Plane spacing and via radius from loop inductance

Model. Two perfectly conducting vias of radius a and centre spacing s join two perfect planes a distance h apart and carry opposite currents ±I. The planes extend without limit, the dielectric is nonmagnetic and displacement current is neglected. A decoupling capacitor at the second via acts as a short circuit. For s ≫ a the loop inductance is

L = (μ₀h/π) ln(s/a).

Data. The following values are made for this exercise, with the capacitor's own inductance already subtracted:

s₁ = 5 mm: L₁ = 0.702 nH
s₂ = 10 mm: L₂ = 0.841 nH
s₃ = 20 mm: L₃ = 0.978 nH

Each L has an independent standard uncertainty σ = 0.002 nH; the spacings are taken as error-free. Find h and a.

Result. With Λ = ln(s₃/s₁) and Δ = L₃ − L₁,

h = πΔ/(μ₀Λ) = 0.498 ± 0.005 mm,
a = s₁ exp(−ΛL₁/Δ) = 0.147 ± 0.006 mm.

A nominal plane spacing of 0.5 mm lies within one standard uncertainty of the inferred h.

Proof of the model. Take the z axis normal to the planes and put the via centres at x = ±s/2, with s > 2a. Place line currents ±I at x = ±c, where c² = s²/4 − a². Both lie inside the vias. Their vector potential is

A_z = (μ₀I/2π) ln(r₋/r₊),

where r₊ and r₋ are the distances to the lines at +c and −c. The magnetic field is parallel to the planes, as perfect planes require. At angle θ on the surface of the positive via,

r₋² = (s/2 + c)(s + 2a cos θ),
r₊² = (s/2 − c)(s + 2a cos θ).

Since (s/2 + c)(s/2 − c) = a², the ratio r₋/r₊ = (s/2 + c)/a is constant there. A_z is therefore constant on this via and has the opposite value on the other, so no field line crosses either surface. The loop flux is h times the difference of the two potentials, and division by I gives

L = (μ₀h/π) ln[(s/2 + c)/a] = (μ₀h/π) arcosh(s/2a).

For s ≫ a, c → s/2 and the stated logarithm follows. Its leading excess over the arcosh form is (μ₀h/π)(a/s)². At s₁ and the inferred parameters the full excess is 1.73 × 10⁻⁴ nH, which is below σ.

The centre spacing s is varied on a logarithmic axis, with h = 0.498 mm and a = 0.147 mm held at their inferred values, to compare the two forms of L. The curves merge at large s, where the three data lie on the straight line of the logarithm. They separate as s approaches 2a, where the arcosh form drops towards zero and the logarithm overestimates L.

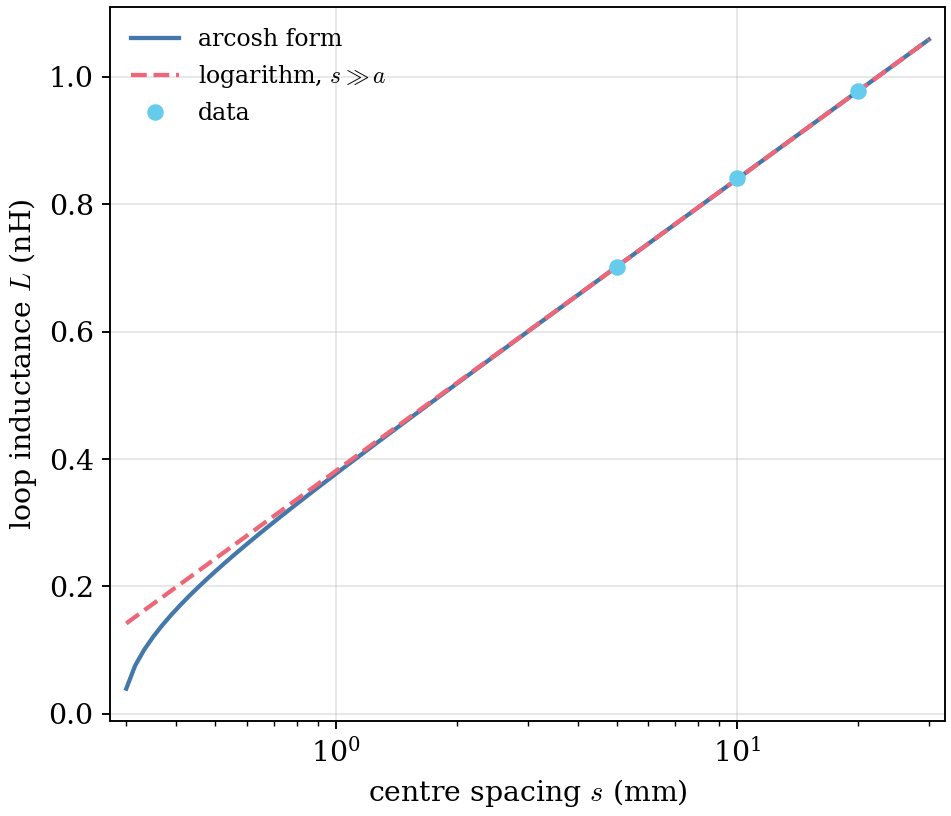

Proof of the inversion. Subtracting the model equations for s₁ and s₃ gives Δ = (μ₀h/π)Λ, hence h. Inserting this in the equation for L₁ gives ln(s₁/a) = ΛL₁/Δ, hence a.

Errors. To first order,

δh/h = (δL₃ − δL₁)/Δ,
δa/a = Λ(L₁δL₃ − L₃δL₁)/Δ².

Independent errors add in quadrature:

σ_h/h = √2 σ/Δ,
σ_a/a = Λσ√(L₁² + L₃²)/Δ².

These are 1.0 % and 4.4 %. The radius is the less certain parameter, by a factor of 4.3 in relative terms.

Check. Because s₂² = s₁s₃, the fit predicts L₂ = (L₁ + L₃)/2 = 0.840 nH. The datum differs from this by 0.001 nH, less than the standard uncertainty of the difference, σ√(3/2) = 0.0024 nH.

Consequence. At fixed a and s, doubling h doubles L. At fixed h and a, doubling s adds (μ₀h/π) ln 2 = 0.138 nH for the inferred h.